# Degrees of freedom of the Si-H-Cl gas over silicon and over a SiGe alloy

**The result.** Gas of the elements Si, H and Cl in equilibrium with pure solid Si has three degrees of freedom. The temperature $T$, the total pressure $P$ and the atomic ratio Cl/H of the gas fix every partial pressure, whatever the precursor. Over a solid solution Si$_{1-x}$Ge$_x$ there are four degrees of freedom, and $x$ can serve as the extra one.

## Comment 1. What is assumed

- The gas is ideal. $T$ and $P$ are uniform and common to both phases.
- The solid is under the hydrostatic pressure $P$ and takes up neither H nor Cl. It is the one condensed phase.
- All reactions among gas species, and between gas and solid, have reached equilibrium.
- The species list contains H$_2$, HCl and SiCl$_4$, and any number of further species.

A gas species $i$ has the formula Si$_{s_i}$H$_{b_i}$Cl$_{c_i}$. All pressures, $P$ included, are divided by the standard pressure 1 atm and are therefore pure numbers. A degree of freedom is an intensive variable that can be changed independently while both phases remain in equilibrium.

## Comment 2. "The reactions": how many, and which

Every species other than H$_2$ and HCl gets one formation reaction,

$$s_i\,\mathrm{Si(s)}+c_i\,\mathrm{HCl}+\tfrac{b_i-c_i}{2}\,\mathrm{H_2}\;\rightleftharpoons\;\mathrm{Si}_{s_i}\mathrm{H}_{b_i}\mathrm{Cl}_{c_i},$$

where a negative coefficient puts H$_2$ on the product side. The hydrogen balance is $c_i+(b_i-c_i)=b_i$, and the other two elements balance by inspection.

These reactions are independent, because each contains a species that the others lack. They are also complete. Take any balanced reaction and subtract the formation reactions of the species in it. What remains is a balanced reaction among Si(s), H$_2$ and HCl. Chlorine occurs in HCl alone, so the coefficient of HCl is zero. Then hydrogen makes that of H$_2$ zero, and silicon that of Si(s). With $N$ gas species there are thus $N-2$ independent reactions.

Let $\mu_i^\circ(T)$ be the standard chemical potential of gas species $i$ and $\mu_s(T,P)$ that of solid silicon. Equal chemical potentials on both sides of the reaction give

$$p_i=K_i\,p_{\mathrm{HCl}}^{\,c_i}\,p_{\mathrm{H_2}}^{\,(b_i-c_i)/2},$$

$$RT\ln K_i=s_i\mu_s+c_i\mu^\circ_{\mathrm{HCl}}+\tfrac{b_i-c_i}{2}\mu^\circ_{\mathrm{H_2}}-\mu_i^\circ .$$

For H$_2$ and HCl themselves the same formula holds with $K_i=1$. The pure solid contributes no composition variable. Its potential depends on $T$ and $P$, and so does $K_i$.

## Comment 3. "Three degrees of freedom": why the species number drops out

Introduce two logarithmic variables,

$$\alpha=\tfrac12\ln p_{\mathrm{H_2}},\qquad \beta=\ln p_{\mathrm{HCl}}-\tfrac12\ln p_{\mathrm{H_2}} .$$

The equilibrium conditions become

$$p_i=K_i(T,P)\,e^{\,b_i\alpha+c_i\beta}.$$

Every partial pressure is now a function of the four variables $T,P,\alpha,\beta$. One condition is left, namely that the partial pressures add up to the total:

$$G(\alpha,\beta)\equiv\sum_i K_i\,e^{\,b_i\alpha+c_i\beta}=P .$$

At fixed $T$ and $P$ this is a genuine restriction, since $\partial G/\partial\alpha=\sum_i b_ip_i>0$. Hence

$$F=4-1=3 .$$

A further species adds one unknown pressure and one reaction, so $N$ cancels. Gibbs's phase rule with three components and two phases gives the same number, $3-2+2=3$.

## Comment 4. "T, P and Cl/H fix every partial pressure": what the count leaves open

The count says that three numbers are needed. It doesn't say that these particular three serve, nor that they select a single state. Both points need a proof.

The atomic ratio in the gas is

$$r=\frac{\mathrm{Cl}}{\mathrm{H}}=\frac{\sum_i c_ip_i}{\sum_i b_ip_i}=\frac{\partial G/\partial\beta}{\partial G/\partial\alpha}.$$

Fix $T$, $P$ and $0<r<\infty$. We look for points on the curve $G=P$ where the gradient of $G$ is parallel to $(1,r)$.

**Convexity.** The second derivative of $G$ along a direction $(\xi,\eta)$ is

$$\sum_i p_i\,(b_i\xi+c_i\eta)^2 .$$

It vanishes only if every bracket does. The H$_2$ term then requires $\xi=0$, and the HCl term requires $\eta=0$. So $G$ is strictly convex.

**At most one state.** Let $(\alpha,\beta)$ be a solution. Its gradient is $g\,(1,r)$ with $g>0$. Write $\varphi=\alpha+r\beta$. A strictly convex function lies above its tangent plane, so any other point with $G(\alpha',\beta')\le P$ obeys

$$P\ge G(\alpha',\beta')>P+g\,(\varphi'-\varphi),$$

and therefore $\varphi'<\varphi$. A solution is thus the strict maximum of $\varphi$ on the set $G\le P$. Two different solutions would each need the larger $\varphi$, which is impossible.

**At least one state.** Species with $b_i=c_i=0$, such as Si vapour, have pressures fixed by $T$ and $P$. Let $P$ exceed their sum. Then the set $G\le P$ is not empty, because all other terms of $G$ vanish as $\alpha,\beta\to-\infty$. On this set $e^{2\alpha}\le P$ and $K_{\mathrm{SiCl_4}}e^{4\beta}\le P$, so $\alpha$ and $\beta$ are bounded above. Where $\varphi$ also exceeds some chosen value, both are bounded below, since $r>0$. The maximum of $\varphi$ is therefore attained. It lies on $G=P$, as otherwise $\alpha$ could still be raised. There the gradients of $\varphi$ and $G$ are parallel with a positive factor, which is the required condition.

So $T$, $P$ and Cl/H select one pair $(\alpha,\beta)$, and with it every $p_i$.

## Comment 5. "Whatever the precursor": where the silicon goes

The solid stores neither H nor Cl. If transport doesn't separate these two elements, the equilibrated gas has the Cl/H ratio of the feed. For a precursor mole fraction $y$ in H$_2$,

$$r=\frac{2y}{1-y}\ \ (\mathrm{SiCl_4}),\qquad r=\frac{3y}{2-y}\ \ (\mathrm{SiHCl_3}),\qquad r=\frac{y}{2-y}\ \ (\mathrm{HCl}).$$

Feeds with equal $r$ lead to the same gas at the same $T$ and $P$. The silicon content of that gas is an outcome,

$$\sigma=\frac{\sum_i s_ip_i}{\sum_i c_ip_i},$$

a function of $T$, $P$ and $r$. If the feed brings $f$ silicon atoms per chlorine atom, the solid gains

$$f-\sigma$$

silicon atoms per chlorine atom. Here $f=\tfrac14$ for SiCl$_4$, $\tfrac13$ for SiHCl$_3$ and $0$ for HCl. The precursor decides how much silicon is deposited or, if the difference is negative, etched. In the second case enough solid must be present at the start for some to remain.

## Comment 6. "But SiCl$_4$ and H$_2$ are two substances"

A feed of SiCl$_4$ and H$_2$ has Si/Cl $=\tfrac14$. This seems to remove one component. The restriction, however, applies to gas and solid taken together. The amount of solid is free to adjust, so the composition of the gas is not bound by it, and $F$ stays at three.

For the gas without any solid, the activity of silicon is a further variable. Then $T,P,\alpha,\beta$ and this activity obey one condition, which gives $F=4$. The ratio Si/Cl must now be specified as well.

Two changes of the element list follow from the same count:

- Without chlorine, $\beta$ drops out and $F=2$.
- An unreactive carrier gas adds its own pressure as a variable, and $F=4$. Once that pressure is fixed, the proof of Comment 4 applies with $P$ reduced by it in the condition on $G$.

## Comment 7. "Four over the alloy": why $x$ is a real fourth variable

Let the solid be one stable solution Si$_{1-x}$Ge$_x$ with $0<x<1$ and with activities $a_{\mathrm{Si}}$ and $a_{\mathrm{Ge}}$ relative to the pure solids. They depend on $T$, $P$ and $x$. A gas species with $s_i$ silicon and $g_i$ germanium atoms now has

$$p_i=K_i\,a_{\mathrm{Si}}^{\,s_i}\,a_{\mathrm{Ge}}^{\,g_i}\,e^{\,b_i\alpha+c_i\beta}.$$

The variables are $T,P,x,\alpha,\beta$, and the sum of the pressures is again the one condition:

$$F=5-1=4 .$$

The phase rule agrees: $4-2+2=4$. At fixed $T$, $P$ and $x$ the activity factors are constants that can be absorbed into $K_i$. The proof of Comment 4 then holds word for word, so $T$, $P$, Cl/H and $x$ fix all pressures.

It remains to show that $x$ affects the gas. At fixed $T$ and $P$ the Gibbs-Duhem relation reads

$$(1-x)\,d\ln a_{\mathrm{Si}}+x\,d\ln a_{\mathrm{Ge}}=0,$$

which gives

$$\frac{d}{dx}\ln\frac{a_{\mathrm{Ge}}}{a_{\mathrm{Si}}}=\frac{1}{1-x}\,\frac{d\ln a_{\mathrm{Ge}}}{dx}>0 .$$

The sign is the stability condition of the solution. The ratio $p_{\mathrm{GeCl_4}}/p_{\mathrm{SiCl_4}}$ is proportional to $a_{\mathrm{Ge}}/a_{\mathrm{Si}}$ at fixed $T$ and $P$, so it rises strictly with $x$. Two alloys of different $x$ can't share one gas at the same $T$ and $P$.

## Comment 8. Who chooses $x$ during growth

Over a given alloy, $x$ is specified. In growth it may instead be an outcome. Let the feed bring $f_{\mathrm{Si}}$ and $f_{\mathrm{Ge}}$ atoms per chlorine atom, and let a film of uniform composition $x$ be in equilibrium with the gas that leaves. With $\sigma_{\mathrm{Si}}$ and $\sigma_{\mathrm{Ge}}$ the atoms per chlorine atom in that gas, the germanium balance is

$$f_{\mathrm{Ge}}-\sigma_{\mathrm{Ge}}=x\,\bigl(f_{\mathrm{Si}}+f_{\mathrm{Ge}}-\sigma_{\mathrm{Si}}-\sigma_{\mathrm{Ge}}\bigr).$$

Both $\sigma$ are functions of $T,P,r$ and $x$, so this is an equation for $x$. The precursors enter it through $f_{\mathrm{Si}}$ and $f_{\mathrm{Ge}}$. Their choice therefore acts on the equilibrium pressures through Cl/H and $x$. Over pure silicon the second path is absent.

## Comment 9. SiCl$_4$ in H$_2$ over silicon, in numbers

Take 1150 °C, 1 atm and a SiCl$_4$ mole fraction of 0.01 in the feed. The model gas consists of the six species in the table. Its four equilibrium constants are assumed values for this temperature and pressure, so the resulting pressures are those of the model.

Set $z=p_{\mathrm{HCl}}/p_{\mathrm{H_2}}$ and $h=p_{\mathrm{H_2}}$. Let $K_4,K_3,K_2,K_d$ belong to SiCl$_4$, SiHCl$_3$, SiH$_2$Cl$_2$ and SiCl$_2$. The pressure sum is quadratic in $h$:

$$Ah^2+Bh=P,$$

$$A=K_4z^4+K_3z^3+K_2z^2,\qquad B=1+z+K_dz^2 .$$

Its positive root is

$$h=\frac{2P}{B+\sqrt{B^2+4AP}} .$$

The Cl/H ratio, with numerator and denominator divided by $h$, supplies the equation for $z$:

$$z+2K_dz^2+h\,(4K_4z^4+3K_3z^3+2K_2z^2)=r\,\bigl[2+z+h\,(K_3z^3+2K_2z^2)\bigr].$$

The feed gives $r=2y/(1-y)=$ 0.0202, and the root is $z=$ 0.0324. Maximising $\varphi$ along the curve $G=P$, as in Comment 4, gives $z=$ 0.0324.

| Species | Pressure law | Assumed constant | Partial pressure (atm) |
|---|---|---|---|
| H$_2$ | $h$ | none | 0.965 |
| HCl | $zh$ | none | 0.0313 |
| SiCl$_4$ | $K_4z^4h^2$ | 200 | 2.07 × 10⁻⁴ |
| SiHCl$_3$ | $K_3z^3h^2$ | 30 | 9.55 × 10⁻⁴ |
| SiH$_2$Cl$_2$ | $K_2z^2h^2$ | 0.3 | 2.94 × 10⁻⁴ |
| SiCl$_2$ | $K_dz^2h$ | 2 | 0.00203 |

The gas holds $\sigma=$ 0.0879 silicon atoms per chlorine atom. This is less than $\tfrac14$, so the SiCl$_4$ feed deposits silicon, and the deposited fraction of its silicon is $1-4\sigma=$ 0.648.

A SiHCl$_3$ mole fraction of $2r/(3+r)=$ 0.0134 in H$_2$ has the same Cl/H ratio. It ends in the gas of the same table and deposits the fraction $1-3\sigma=$ 0.736 of its silicon. An HCl mole fraction of $2r/(1+r)=$ 0.0396 also leads to this gas, provided enough solid is present, and etches 0.0879 silicon atoms per chlorine atom. Three feeds with one Cl/H ratio thus share one set of partial pressures and differ in the silicon they exchange with the solid.

The Cl/H ratio $r$ is varied in the plot of $\sigma$ for the model gas, with the temperature held at 1150 °C, the pressure at 1 atm and the four constants at their values in the table. The silicon content of the gas rises with $r$ and crosses the level $f=\tfrac14$ of the SiCl$_4$ feed, which deposits silicon to the left of the crossing and etches to the right. The level $f=\tfrac13$ of the SiHCl$_3$ feed stays above the curve over the whole range shown, so that feed always deposits there.

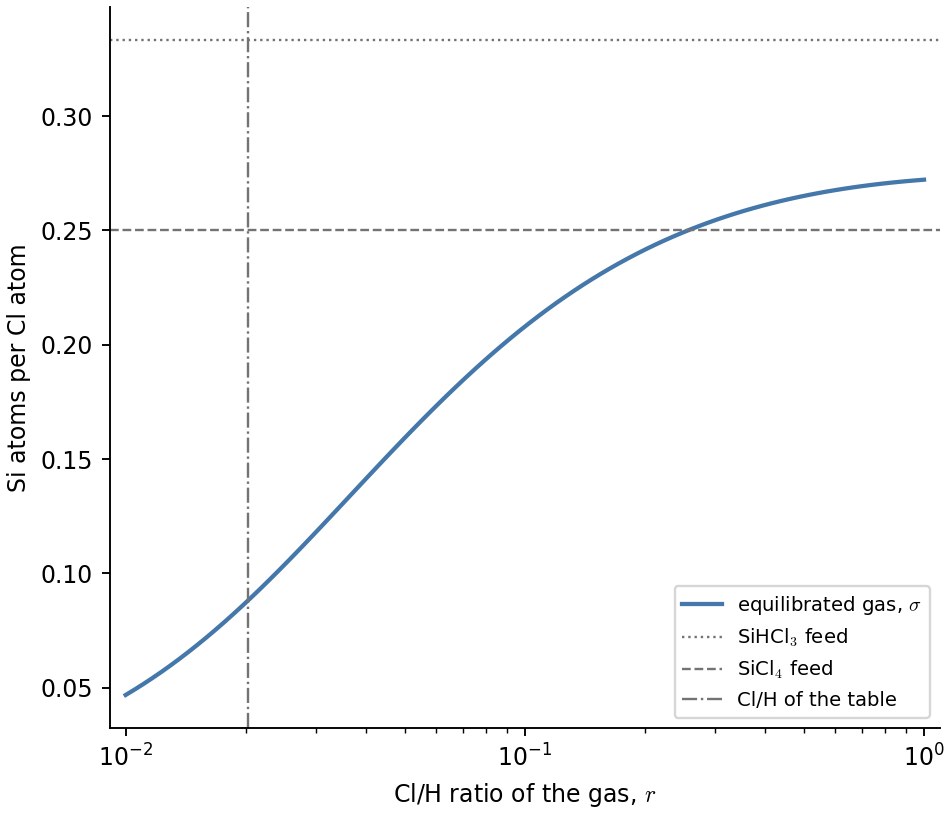

